\section*{Minimum backing speed for a high-vacuum pump}

\subsection*{Statement}

A high-vacuum pump takes in gas with speed $S$ at inlet pressure $p$ and delivers it to a foreline. Its greatest tolerable foreline pressure is $p_c$. The pumping speed available at its outlet must be at least
\begin{equation}
S_b=\frac{Sp}{p_c},
\label{eq:sb}
\end{equation}
where $Sp$ is the largest value that this product takes in the operating range. If a foreline of conductance $C$ lies between the outlet and a remote backing pump, the remote pump needs the speed
\begin{equation}
S_r\ge\frac{S_bC}{C-S_b},\qquad C>S_b .
\label{eq:sr}
\end{equation}
In viscous flow $C$ depends on the pressures at both ends of the line. For a long round line, let $C_0$ be the conductance with pressure $p_c$ at the inlet and zero pressure at the far end. The requirement then becomes
\begin{equation}
S_r\ge\frac{S_b}{\sqrt{1-S_b/C_0}},\qquad C_0>S_b .
\label{eq:visc}
\end{equation}

\paragraph{Conventions and premises.} The gas is ideal and has one temperature $T$ throughout. Throughput $Q$ is pressure times volume flow rate, so the molecular flow rate is $Q/(k_BT)$. Speed is throughput divided by the pressure at the pump's inlet. Conductance is throughput divided by the pressure difference across the line. No gas enters or leaves between the high-vacuum inlet and the remote pump. The speed $S$ does not depend on the foreline pressure $p_f$ as long as $p_f\le p_c$, and $p_c$ is the same at every throughput.

\subsection*{Problem 1: Speed at the outlet}

A constant throughput $Q=Sp$ enters a foreline volume $V$ of uniform pressure $p_f$, which is pumped with constant speed $S_o$. Show that the steady foreline pressure is tolerable if and only if $S_o\ge Sp/p_c$. Show also that, under this condition, a foreline that starts at a pressure $p_i\le p_c$ never exceeds $p_c$.

\paragraph{Solution.} Conservation of molecules at constant temperature gives
\begin{equation}
V\frac{dp_f}{dt}=Q-S_op_f .
\label{eq:balance}
\end{equation}
In the steady state the left side vanishes and $p_f=Q/S_o$. The condition $Q/S_o\le p_c$ is equivalent to
\begin{equation}
S_o\ge\frac{Q}{p_c}=\frac{Sp}{p_c}=S_b .
\end{equation}
The solution of \eqref{eq:balance} with $p_f(0)=p_i$ is
\begin{equation}
p_f(t)=\frac{Q}{S_o}+\left(p_i-\frac{Q}{S_o}\right)e^{-S_ot/V}.
\label{eq:transient}
\end{equation}
The exponential lies between 0 and 1, so $p_f(t)$ lies between $p_i$ and $Q/S_o$. Both are at most $p_c$, and hence so is $p_f(t)$. The volume $V$ sets the time of approach, $V/S_o$, and drops out of the minimum speed.

\subsection*{Problem 2: The operating point that decides}

The inlet pressure may take any value from 0 to $p_m$, and the inlet speed falls with pressure according to the model
\begin{equation}
S(p)=\frac{S_0}{1+(p/p_0)^2}.
\end{equation}
Find the minimum backing speed for $p_m\ge p_0$. Then suppose that the inlet speed follows the model at foreline pressures above $p_c$ as well, and find the foreline pressure at $p=p_0$ if the backing speed was sized at $p=3p_0$.

\paragraph{Solution.} Problem 1 must hold at each steady operating point, so the largest throughput decides. The throughput $Q(p)=S(p)\,p$ has the derivative
\begin{equation}
\frac{dQ}{dp}=S_0\,\frac{1-(p/p_0)^2}{\left[1+(p/p_0)^2\right]^2},
\end{equation}
which is positive below $p_0$ and negative above it. The maximum lies at $p=p_0$ and equals $S_0p_0/2$. Therefore
\begin{equation}
S_b=\frac{S_0p_0}{2p_c}.
\end{equation}
At $p=3p_0$ the throughput is $3S_0p_0/10$. A backing speed sized there is $3S_0p_0/(10p_c)$. If the inlet speed follows the model above $p_c$ as well, the steady foreline pressure at $p=p_0$ is
\begin{equation}
p_f=\frac{S_0p_0/2}{3S_0p_0/(10p_c)}=\frac53\,p_c ,
\end{equation}
which violates the limit. The product $Sp$ in \eqref{eq:sb} must therefore be taken at its maximum over the operating range, which need not lie at the highest inlet pressure. From here on, $Q$ denotes this maximum, so that $Q=S_bp_c$.

\subsection*{Problem 3: A foreline of known conductance}

A foreline of conductance $C$ joins the outlet to a remote pump of speed $S_r$. Take $C$ as independent of pressure. Prove \eqref{eq:sr}, and find the required $S_r$ when $C=nS_b$ with $n>1$.

\paragraph{Solution.} Let $p_r$ be the pressure at the remote pump's inlet. The same throughput passes through line and pump:
\begin{equation}
Q=C(p_f-p_r)=S_rp_r .
\end{equation}
Elimination of $p_r=Q/S_r$ gives
\begin{equation}
p_f=Q\left(\frac1C+\frac1{S_r}\right).
\end{equation}
With $p_c=Q/S_b$, the condition $p_f\le p_c$ reads
\begin{equation}
\frac1{S_r}\le\frac1{S_b}-\frac1C=\frac{C-S_b}{S_bC}.
\label{eq:recip}
\end{equation}
For a finite speed $S_r$ the left side is positive, so the right side must be positive too, which means $C>S_b$. Taking reciprocals of the two positive sides reverses the inequality and yields \eqref{eq:sr}. If $C\le S_b$, no finite $S_r$ satisfies \eqref{eq:recip}, and a larger remote pump does not help.

For $C=nS_b$ the requirement is
\begin{equation}
S_r\ge\frac{n}{n-1}\,S_b .
\end{equation}
A line with $C=2S_b$ doubles the required pump speed. The required speed falls as $C$ grows and tends to $S_b$ for $C\to\infty$.

\subsection*{Problem 4: Conductance of a long round line in viscous flow}

Gas of viscosity $\eta$ flows through a straight round line of inner radius $a$ and length $L$. The flow is steady, laminar and fully developed, the gas is at rest at the wall, $\eta$ is independent of pressure, and inertia is omitted. Show that
\begin{equation}
Q=\frac K2\left(p_f^2-p_r^2\right),\qquad K=\frac{\pi a^4}{8\eta L},
\label{eq:poise}
\end{equation}
and hence that the conductance is $K$ times the mean of the two end pressures.

\paragraph{Solution.} Let $x$ run along the line and let $G=-dp/dx$. The balance of pressure and viscous forces on a cylinder of radius $r$ and unit length is $\pi r^2G=-2\pi r\eta\,du/dr$. Integration with $u(a)=0$ gives
\begin{equation}
u(r)=\frac{G}{4\eta}\left(a^2-r^2\right).
\label{eq:profile}
\end{equation}
The volume flow rate through the cross-section is
\begin{equation}
\int_0^a2\pi r\,u(r)\,dr=\frac{\pi a^4}{8\eta}\,G .
\end{equation}
Multiplication by the local pressure gives the throughput, which is the same at every $x$:
\begin{equation}
Q=-\frac{\pi a^4}{8\eta}\,p\,\frac{dp}{dx}.
\label{eq:local}
\end{equation}
Integration from $x=0$, where $p=p_f$, to $x=L$, where $p=p_r$, yields \eqref{eq:poise}. Division by $p_f-p_r$ gives
\begin{equation}
C=K\,\frac{p_f+p_r}{2}.
\label{eq:cmean}
\end{equation}

\subsection*{Problem 5: Remote pump speed in viscous flow}

Combine Problems 3 and 4 to prove \eqref{eq:visc}, with
\begin{equation}
C_0=\frac{Kp_c}{2}=\frac{\pi a^4p_c}{16\eta L}.
\label{eq:c0}
\end{equation}
Confirm that the result agrees with \eqref{eq:sr}. Show that inserting $C=Kp_c$ into \eqref{eq:sr} gives too small a pump, whereas inserting $C=C_0$ gives a sufficient one. Finally, find the smallest radius that suits a remote pump of speed $S_a>S_b$.

\paragraph{Solution.} With $p_r=Q/S_r$, equation \eqref{eq:poise} becomes
\begin{equation}
p_f^2=\frac{Q^2}{S_r^2}+\frac{2Q}{K}.
\label{eq:pf}
\end{equation}
Insert $Q=S_bp_c$ and $K=2C_0/p_c$. The condition $p_f^2\le p_c^2$, divided by $p_c^2$, is
\begin{equation}
\frac{S_b^2}{S_r^2}\le1-\frac{S_b}{C_0}.
\end{equation}
The left side is positive, so $C_0>S_b$ is required. Solving for $S_r$ gives \eqref{eq:visc}.

Write $s=\sqrt{1-S_b/C_0}$, so that $0<s<1$. At the minimum speed $S_r=S_b/s$, the end pressures are $p_f=p_c$ and $p_r=sp_c$. Equation \eqref{eq:cmean} then gives
\begin{equation}
C=C_0(1+s).
\label{eq:cact}
\end{equation}
Since $S_b=C_0(1-s^2)$, the general formula yields
\begin{equation}
\frac{S_bC}{C-S_b}=\frac{S_b(1+s)}{(1+s)-(1-s^2)}=\frac{S_b}{s},
\end{equation}
in agreement with \eqref{eq:visc}.

The value $Kp_c=2C_0$ assigns the pressure $p_c$ to the whole line. It exceeds the conductance \eqref{eq:cact}, because $s<1$. The right side of \eqref{eq:sr} falls as $C$ grows, so this choice gives too small a pump. The value $C_0$ is smaller than \eqref{eq:cact} and gives $S_b/s^2$, which exceeds the minimum $S_b/s$. The feasibility of a line is therefore tested with $C_0>S_b$; the weaker condition $Kp_c>S_b$ does not suffice.

For an available speed $S_a$, put $g=S_a/S_b$. Then \eqref{eq:visc} requires $1-S_b/C_0\ge1/g^2$, or $C_0\ge S_bg^2/(g^2-1)$. With \eqref{eq:c0} this becomes
\begin{equation}
a\ge\left[\frac{16\,\eta LS_b}{\pi p_c}\,\frac{g^2}{g^2-1}\right]^{1/4}.
\label{eq:amin}
\end{equation}
For $g\to\infty$ the second factor tends to 1, which leaves the radius at which $C_0=S_b$. Every feasible line must be wider than this.

\subsection*{Problem 6: Wall slip and inertia}

Problem 4 omitted slip at the wall and the acceleration of the expanding gas. Let the slip length be $\ell=\Lambda/p$ with constant $\Lambda$, defined by $u(a)=-\ell\,(du/dr)_{r=a}$. Find the remote pump speed with slip, inertia still being omitted. Then estimate, for the flow without slip, the share of the pressure drop that accelerates gas of molecular mass $m$.

\paragraph{Solution.} The slip condition changes \eqref{eq:profile} to $u=G(a^2-r^2+2a\ell)/(4\eta)$. The volume flow rate is multiplied by $1+4\ell/a$, and \eqref{eq:local} becomes
\begin{equation}
Q=-\frac{\pi a^4}{8\eta}\,(p+b)\,\frac{dp}{dx},\qquad b=\frac{4\Lambda}{a}.
\end{equation}
Integration along the line with $p_f=p_c$ gives
\begin{equation}
(p_c+b)^2-(p_r+b)^2=\frac{2Q}{K}=\frac{Qp_c}{C_0}.
\end{equation}
The minimum speed with slip is therefore
\begin{equation}
S_r=\frac{Q}{p_r},\qquad p_r=\sqrt{(p_c+b)^2-\frac{Qp_c}{C_0}}-b .
\label{eq:slip}
\end{equation}
At given end pressures slip raises the throughput. At given $Q$ and $p_c$ it therefore raises $p_r$ and lowers the required speed.

For inertia, let $A=\pi a^2$ and let $\bar u=Q/(pA)$ be the mean velocity. The profile \eqref{eq:profile} is $u=2\bar u(1-r^2/a^2)$, and the gas density is $\rho=mp/(k_BT)$. The momentum flux through a cross-section is
\begin{equation}
\int_0^a2\pi r\,\rho u^2\,dr=\frac43\,\rho\bar u^2A=\frac43\,\frac{m}{k_BT}\,\frac{Q^2}{pA}.
\end{equation}
Its increase between $p_c$ and $p_r$, divided by the net pressure force $A(p_c-p_r)$, is the share
\begin{equation}
\iota=\frac43\,\frac{m}{k_BT}\left(\frac QA\right)^2\frac1{p_cp_r}.
\label{eq:inertia}
\end{equation}

\subsection*{Problem 7: A remote pump in the subfab}

A high-vacuum pump on a process chamber is joined to a backing pump in the subfab by a straight foreline of length 15~m. The pump is a model with an assumed inlet speed of 1.5~m$^3$/s and an assumed tolerable foreline pressure of 100~Pa. Its largest throughput occurs at an inlet pressure of 1~Pa. The model gas at 300~K has an assumed viscosity of 2 × 10⁻⁵~Pa\,s and an assumed molecular mass of 40~amu. Its slip length is assumed to follow
\begin{equation}
\Lambda=\eta\sqrt{\frac{\pi k_BT}{2m}} .
\end{equation}
Lines with inner diameters of 40, 50, 63 and 80~mm are offered. Find the required remote pump speed for each. Find also the smallest diameter for a remote pump with an assumed speed of 0.03~m$^3$/s.

\paragraph{Solution.} The throughput is $Q=Sp=$ 1.50~Pa\,m$^3$/s. By \eqref{eq:sb}, the speed needed at the outlet is $S_b=$ 0.0150~m$^3$/s. Equations \eqref{eq:c0} and \eqref{eq:visc}, with $a$ equal to half the inner diameter, give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
Diameter (mm) & $C_0$ (m$^3$/s) & Minimum $S_r$ (m$^3$/s) & $S_r/S_b$\\
\hline
40 & 0.0105 & none & --\\
50 & 0.0256 & 0.0233 & 1.56\\
63 & 0.0644 & 0.0171 & 1.14\\
80 & 0.168 & 0.0157 & 1.05\\
\hline
\end{tabular}
\end{center}

The 40~mm line has $C_0<S_b$ and fails with any remote pump. Its value $Kp_c=$ 0.0209~m$^3$/s exceeds $S_b$, so a test with $p_c$ along the whole line would have passed it wrongly. By \eqref{eq:amin} with $g\to\infty$, the diameter must exceed 43.8~mm.

For the 50~mm line, the pressure at the remote pump is 64.3~Pa and the actual conductance is 0.0420~m$^3$/s. Equation \eqref{eq:sr} with this conductance returns the tabulated speed. The choice $C=Kp_c$ would give a pump of 0.0212~m$^3$/s. With that pump and the throughput held at $Q$, \eqref{eq:pf} gives an outlet pressure of 104~Pa, above the limit.

With slip, \eqref{eq:slip} lowers the requirement for this line from 0.0233 to 0.0231~m$^3$/s. The inertial share \eqref{eq:inertia} of the pressure drop is 0.19\,\%.

The remote pump of 0.03~m$^3$/s has $g=$ 2. Equation \eqref{eq:amin} then requires a diameter of at least 47.0~mm. Among the lines offered, the 50~mm line is the narrowest that meets this requirement. With this line and pump, \eqref{eq:pf} gives a foreline pressure of 91.5~Pa at the high-vacuum pump's outlet, below the tolerable 100~Pa.

The minimum remote pump speed rises steeply as the line narrows towards the limiting diameter of 43.8~mm, and it approaches $S_b$ in wide lines. The choice $C=Kp_c$ gives too small a pump at every diameter shown, with the largest error in the narrowest lines. The figure plots \eqref{eq:visc} and the speed from this choice against the inner diameter, with $L=$ 15~m, $\eta=$ 2 × 10⁻⁵~Pa\,s, $p_c=$ 100~Pa and $Q=$ 1.50~Pa\,m$^3$/s held fixed; horizontal lines mark $S_b$ and the available speed $S_a=$ 0.03~m$^3$/s.

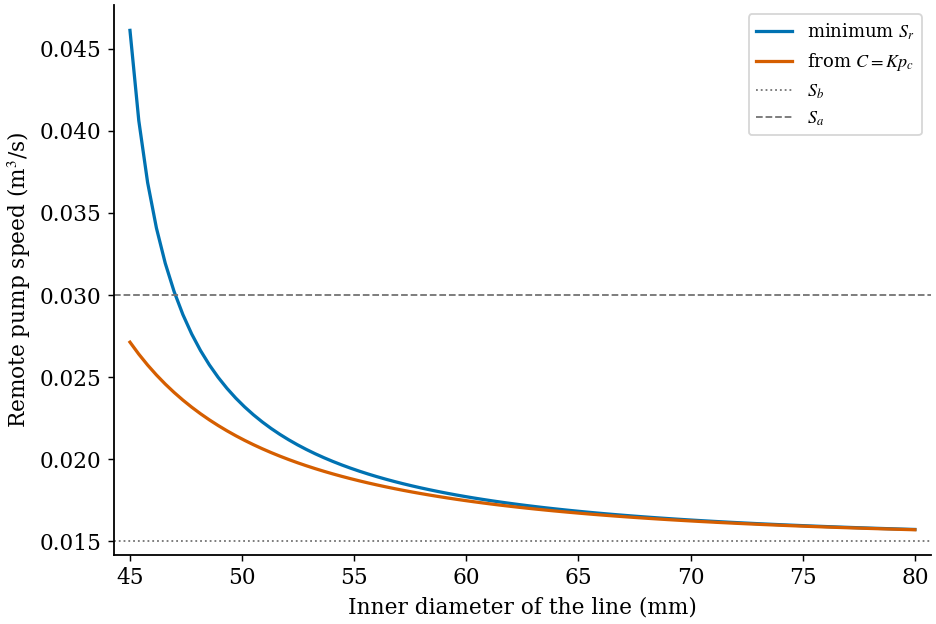

